\section*{Optimal level spacing for splitting rare electron histories}

\textbf{Student:} I want the probability $P$ that a simulated electron reaches a far energy level, with $0<P<1$. I run $N$ independent histories and take the fraction that succeed. If the result is too noisy, I add histories. Why do I need anything cleverer?

\textbf{Lecturer:} Work out what the noise costs. The number of successes is binomial with mean $NP$ and variance $NP(1-P)$. The relative variance of your fraction, meaning its variance divided by $P^2$, is therefore
\begin{equation}
V_{\text{plain}}=\frac{1-P}{NP}.
\label{plain}
\end{equation}
At a fixed relative variance, $N$ must grow as $1/P$ when $P\to0$. Splitting replaces the one rare event by a chain of less rare ones. Put $m$ levels on the way, the last being the target, and count the start as level 0. Stage $k$ is the passage from level $k-1$ to level $k$. I take three premises.
\begin{enumerate}
\item Reaching the target requires passing every level in order. A particle at level $k-1$ reaches level $k$ with the same probability $p$ for every $k$, whatever its earlier history, and $0<p<1$.
\item Every stage uses $n$ trials. All trials, within a stage and across stages, are independent. The starting state at each level is known, so a stage can be run even if the stage before it had no success.
\item Every trial costs the same work $c$.
\end{enumerate}
The first premise gives $P=p^m$.

\textbf{Student:} The second premise looks suspicious. If two copies start from the same survivor, they share a past. How can they be independent?

\textbf{Lecturer:} The shared past matters if it changes the chance of future success. The first premise rules that out: the chance is $p$ for every history. Fresh random numbers in each trial then make the outcomes independent. A model in which entrance states differ in their prospects violates the premise, and the derivation does not cover it.

\textbf{Student:} Fine. What is the estimate?

\textbf{Lecturer:} Let $S_k$ be the number of successes in stage $k$. Multiply the observed fractions:
\begin{equation}
\hat P=\prod_{k=1}^{m}\frac{S_k}{n}.
\label{estimator}
\end{equation}
Each fraction has mean $p$. By independence the mean of the product is the product of the means, $p^m=P$, so the estimate is unbiased.

\textbf{Student:} And its variance is the sum of the stage variances?

\textbf{Lecturer:} Not for a product. Use second moments, which do multiply for independent factors. Since $S_k$ has variance $np(1-p)$,
\begin{equation}
\left\langle\left(\frac{S_k}{n}\right)^2\right\rangle
=p^2+\frac{p(1-p)}{n}
=p^2\left(1+\frac{r}{n}\right),
\qquad r=\frac{1-p}{p}.
\label{moment}
\end{equation}
Multiply the $m$ factors, divide by $P^2=p^{2m}$ and subtract 1. The relative variance is
\begin{equation}
V=\left(1+\frac{r}{n}\right)^m-1 .
\label{variance}
\end{equation}
For $m=1$ this is \eqref{plain} with $N=n$.

\textbf{Student:} So your sum of stage terms was hiding in there after all.

\textbf{Lecturer:} It is the first term of the binomial expansion,
\begin{equation}
V=\frac{mr}{n}+\sum_{j=2}^{m}\binom{m}{j}\left(\frac{r}{n}\right)^j .
\label{expansion}
\end{equation}
At fixed $m$ and $p$ the remaining terms fall at least as fast as $1/n^2$, hence $nV\to mr$ as $n\to\infty$. We can also bracket $V$ at finite $n$. Put $y=mr/n$. The terms in the sum are positive, which gives the lower bound. The inequality $1+u\le e^u$ with $u=r/n$ gives the upper one:
\begin{equation}
y\le V\le e^y-1 .
\label{bounds}
\end{equation}

\textbf{Student:} Then I know how to choose the levels. For a given $n$, I make $V$ as small as possible.

\textbf{Lecturer:} Try it. Write $x=-\ln p$ for the spacing of the levels on the logarithmic scale of probability, and $L=-\ln P$ for the whole distance. Then $L=mx$ and $r=e^x-1$, so
\begin{equation}
y=\frac{L}{n}\,\frac{e^x-1}{x}
=\frac{L}{n}\int_0^1 e^{tx}\,dt .
\label{fixedn}
\end{equation}
The integral increases with $x$. What does your rule tell you to do?

\textbf{Student:} Shrink $x$ towards zero. That means infinitely many levels.

\textbf{Lecturer:} And infinite work, because there are $mn$ trials and
\begin{equation}
W=cmn=\frac{cnL}{x}.
\label{work}
\end{equation}
A fair comparison charges for both. Doubling $n$ doubles $W$ and, in the limit of large $n$, halves $V$. The product $VW$ therefore loses its dependence on $n$ in that limit and measures the choice of levels by itself. From $nV\to mr$ we get
\begin{equation}
VW\;\longrightarrow\; c\,m^2\,\frac{1-p}{p}
\qquad(n\to\infty).
\label{product}
\end{equation}
Now insert $m=\ln P/\ln p$:
\begin{equation}
VW\;\longrightarrow\; c\,(\ln P)^2\,\frac{1-p}{p\,(\ln p)^2}
= c\,L^2\,G(x),
\qquad G(x)=\frac{e^x-1}{x^2}.
\label{merit}
\end{equation}
The target enters through $L^2$ alone. The choice of levels enters through $G$ alone.

\textbf{Student:} You assumed equal probabilities from the start. Perhaps an uneven chain would be better.

\textbf{Lecturer:} Keep $m$ and $n$ fixed and let stage $k$ have probability $p_k$, with $\prod_k p_k=P$. The steps that led to \eqref{variance} now give
\begin{equation}
V=\prod_{k=1}^m\left(1+\frac{1-p_k}{np_k}\right)-1,
\qquad
nV\to\sum_{k=1}^m\left(\frac1{p_k}-1\right).
\label{uneven}
\end{equation}
The inequality between arithmetic and geometric means, applied to the positive numbers $1/p_k$, says
\begin{equation}
\sum_{k=1}^m\frac1{p_k}\ge m\left(\prod_{k=1}^m\frac1{p_k}\right)^{1/m}=m\,P^{-1/m},
\label{amgm}
\end{equation}
with equality when all $p_k$ are equal, and in no other case. With equal particle numbers and equal cost per trial, the even chain therefore minimises the limiting product $VW$ for each $m$.

\textbf{Student:} All right, so we minimise $G$. My guess is $p=\tfrac12$: half the particles survive, and doubling the survivors restores the number.

\textbf{Lecturer:} Let the derivative decide. Treat $x$ as continuous for now. By the quotient rule,
\begin{equation}
G'(x)=\frac{x e^x-2(e^x-1)}{x^3}
=\frac{e^x}{x^3}\,h(x),
\qquad h(x)=x-2\left(1-e^{-x}\right).
\label{derivative}
\end{equation}
The prefactor is positive for $x>0$, so the sign of $G'$ is the sign of $h$.

\textbf{Student:} But $h(0)=0$. Isn't that your optimum?

\textbf{Lecturer:} At $x=0$ we have $p=1$, which the premises exclude, and $G$ diverges there as $1/x$. Follow $h$ away from zero. Its derivative is $h'(x)=1-2e^{-x}$, negative for $x<\ln2$ and positive for $x>\ln2$. Starting from $h(0)=0$, the function first falls below zero. Beyond $\ln 2$ it rises, and it grows without bound because $e^{-x}\to0$. It therefore has one positive zero $x_*$, with $x_*>\ln2$. Thus $G$ decreases up to $x_*$ and increases after it, and $x_*$ is the global minimum on $x>0$. In terms of the success probability the condition reads
\begin{equation}
-\ln p_*=2(1-p_*),\qquad 0<p_*<1 .
\label{optimum}
\end{equation}

\textbf{Student:} So my guess fails, since $p=\tfrac12$ means $x=\ln2$, and you have just shown $x_*>\ln2$. Can you solve the equation, or do we leave it to a root finder?

\textbf{Lecturer:} Both work. From $x_*-2=-2e^{-x_*}$, multiply by $e^{x_*-2}$:
\begin{equation}
(x_*-2)\,e^{x_*-2}=-2e^{-2}.
\label{lambertstep}
\end{equation}
The Lambert function $W_0$ is the inverse of $w\mapsto we^w$ on $w\ge-1$. The other real branch returns $w=-2$, which is the excluded root $x=0$. Hence
\begin{equation}
x_*=2+W_0\!\left(-2e^{-2}\right),
\qquad
p_*=1-\frac{x_*}{2}=-\frac12W_0\!\left(-2e^{-2}\right).
\label{closed}
\end{equation}
The numbers are $x_*=$ 1.594 and $p_*=$ 0.203. The minimum itself simplifies when $x_*=2(1-p_*)$ is put into $G$:
\begin{equation}
G(x_*)=\frac{1-p_*}{p_*\,4(1-p_*)^2}
=\frac{1}{4p_*(1-p_*)} .
\label{minimum}
\end{equation}
Its value is 1.544.

\textbf{Student:} How much does my guess cost me?

\textbf{Lecturer:} At equal relative variance, in the limit of large $n$, the ratio of work is the ratio of the values of $G$. For $p=\tfrac12$ it is $G(\ln2)/G(x_*)=$ 1.35. For $p=\tfrac1{10}$, on the other side of the optimum, it is $G(\ln10)/G(x_*)=$ 1.10.

Compared with the optimal spacing, every other choice of $p$ costs more work, as the plot of $G(-\ln p)/G(x_*)$ shows for a fixed target probability $P$, equal relative variance and large $n$, with $m$ treated as continuous. The curve is flat around $p_*$, so a modest error in $p$ costs little, but it climbs steeply once $p$ goes well beyond your $\tfrac12$.

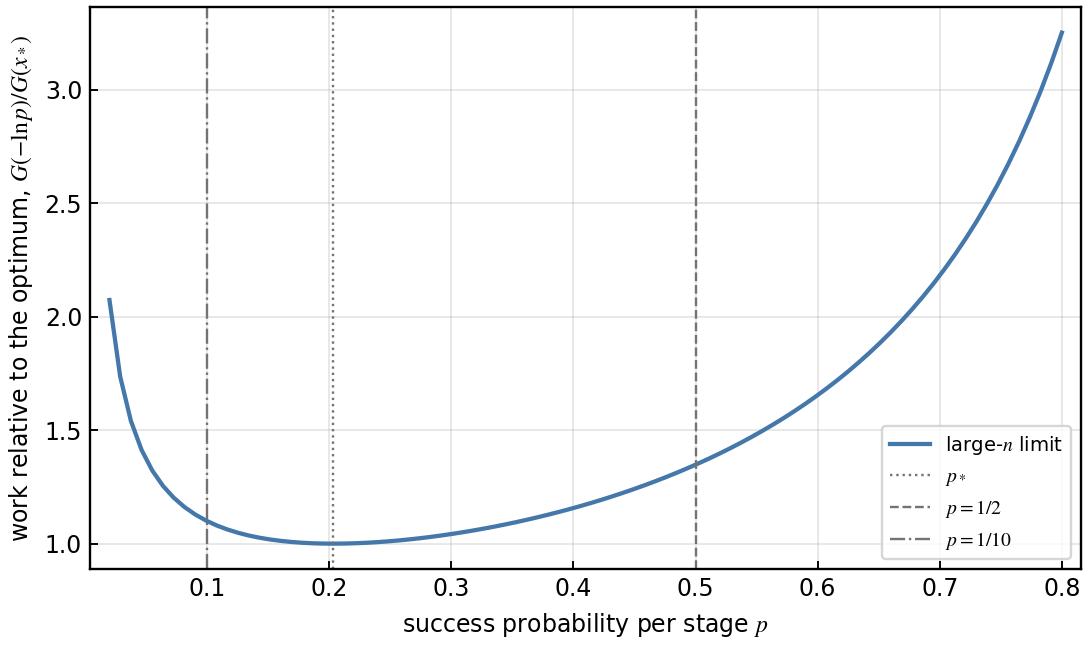

\textbf{Student:} There is still a hole. The number of levels has to be whole, and $L/x_*$ need not be.

\textbf{Lecturer:} Then evaluate the same function at the spacings allowed, $x=L/m$:
\begin{equation}
\frac{VW}{c}\;\longrightarrow\; L^2G(L/m)=m^2\left(e^{L/m}-1\right),
\qquad m=1,2,3,\ldots
\label{integer}
\end{equation}
Since $G$ falls up to $x_*$ and rises after it, the best whole $m$ is next to $L/x_*$: round down and round up, and compare the two. This holds for $L\ge x_*$. If $L<x_*$, every allowed spacing lies where $G$ decreases, so the largest spacing wins and $m=1$.

\textbf{Student:} Now show me electrons. In 4H-SiC, how would the first premise ever hold?

\textbf{Lecturer:} In a model chosen to satisfy it. An electron starts with zero kinetic energy at the conduction-band edge in a uniform field of magnitude $F$. Over a distance $s$ along the direction of the electric force it gains the energy $E=qFs$, where $q>0$ is the elementary charge. The distance to the first scattering event is exponentially distributed with mean $\lambda$, independent of energy. A scattering event before the next level ends the trial as a failure. For levels at distances $s_{k-1}<s_k$,
\begin{equation}
\Pr(s>s_k\mid s>s_{k-1})
=\frac{e^{-s_k/\lambda}}{e^{-s_{k-1}/\lambda}}
=e^{-(s_k-s_{k-1})/\lambda}.
\label{memory}
\end{equation}
The distance already covered drops out. An electron arriving at a level has a known energy and a fresh exponential flight ahead of it. One trial is one random flight length, compared with the distance to the next level, so each trial costs the same $c$.

\textbf{Student:} Then equal probabilities mean equal energy steps?

\textbf{Lecturer:} Yes. With a target energy $E_{\text t}$ above the band edge,
\begin{equation}
P=e^{-E_{\text t}/(qF\lambda)},\qquad
L=\frac{E_{\text t}}{qF\lambda},\qquad
\Delta E=\frac{E_{\text t}}{m}=x\,qF\lambda .
\label{sic}
\end{equation}
The continuous optimum is $\Delta E_*=x_*qF\lambda$.

\textbf{Student:} Give me numbers, and tell me which of them belong to the material.

\textbf{Lecturer:} One does. I set $E_{\text t}$ equal to the band gap of 4H-SiC, 3.26 eV (compiled value, Deguchi 2016, temperature not stated). The field is 0.2 V/nm. The mean free path is an assumed 1 nm, so the results below are the model's, not the material's. They give $qF\lambda=$ 0.200 eV, $L=$ 16.3 and $P=$ 8.34 × 10⁻⁸.

\textbf{Student:} So the ideal spacing is $\Delta E_*=$ 0.319 eV, and $L/x_*=$ 10.23 levels. I compare $m=$ 10 with $m=$ 11.

\textbf{Lecturer:} Equation \eqref{integer} gives 410.4 for the first and 411.5 for the second, so the first wins. The levels are then 0.326 eV apart, and each stage succeeds with probability $p=$ 0.196.

\textbf{Student:} And the error, with 10000 trials per stage? I don't want the limit of infinite $n$.

\textbf{Lecturer:} Use \eqref{variance}, which holds at finite $n$. The relative standard error $\sqrt V$ is 6.41 \%. The leading term $y$ falls short of $V$ by 0.18 \% of $V$. The total is 1.00 × 10⁵ flight draws.

\textbf{Student:} Let me spend the same draws my way, then. One draw per history, compared with the whole distance to the target.

\textbf{Lecturer:} Equation \eqref{plain} then gives a relative standard error of 1100 \%. To match the split calculation you would need $N=(1-P)/(PV)=$ 2.92 × 10⁹ draws, which is 2.92 × 10⁴ times the work.